**Examiner:** A ring of eight atoms, joined by harmonic springs, has relaxed at fixed total length. The two bonds at the defect would each like to be longer than the host spacing by $d$. How stiff are they, compared with the host bonds? Use the grid rows as your unit of length.

**Student:** I start with the teal line. It drops one row per bond, so every grey bond is shortened by one row.

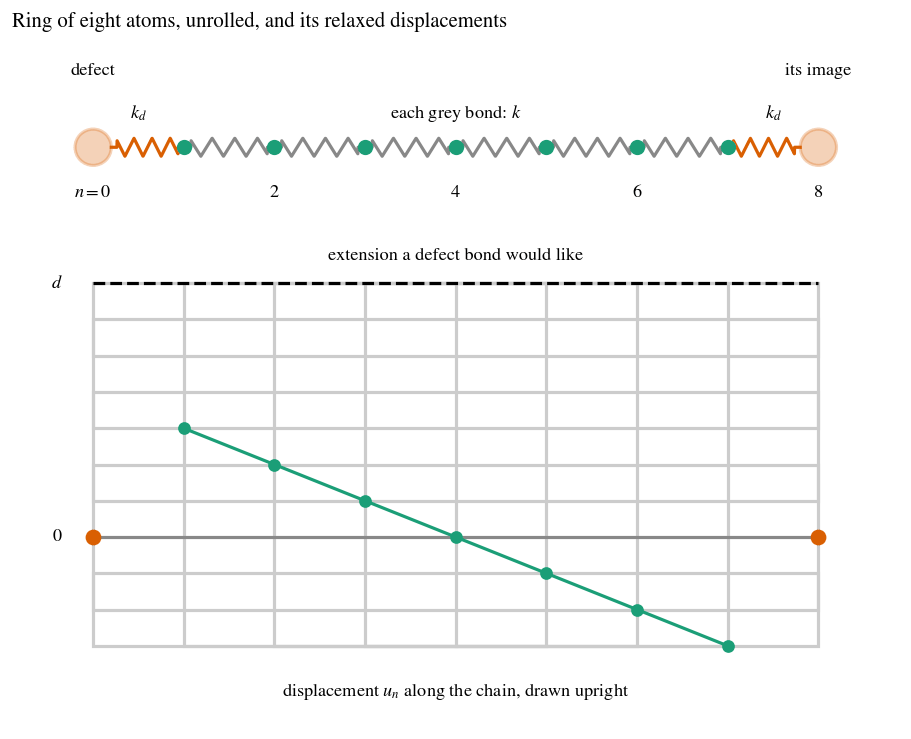

**Examiner:** And the defect bond on the left?

**Student:** From the orange point to the first teal point the displacement rises three rows. The force is the same in every bond, so $k_d = k/3$.

**Examiner:** Your grey bonds push. Does your defect bond push or pull on atom 1?

**Student:** Lengthened by three rows, it would pull. Then atom 1 couldn't be at rest.

**Examiner:** Where in the plot would that bond exert no force?

**Student:** With atom 1 on the dashed line. So the bond is compressed too, and what counts is the gap from the dashed line down to the first teal point. Balancing that gap times $k_d$ against one row times $k$ gives $k_d = k/4$.

**Examiner:** Suppose I make all eight springs ten times stiffer.

**Student:** The points stay where they are. The shape fixes only the ratio $k_d/k$; for $k$ itself I'd need a force or an energy.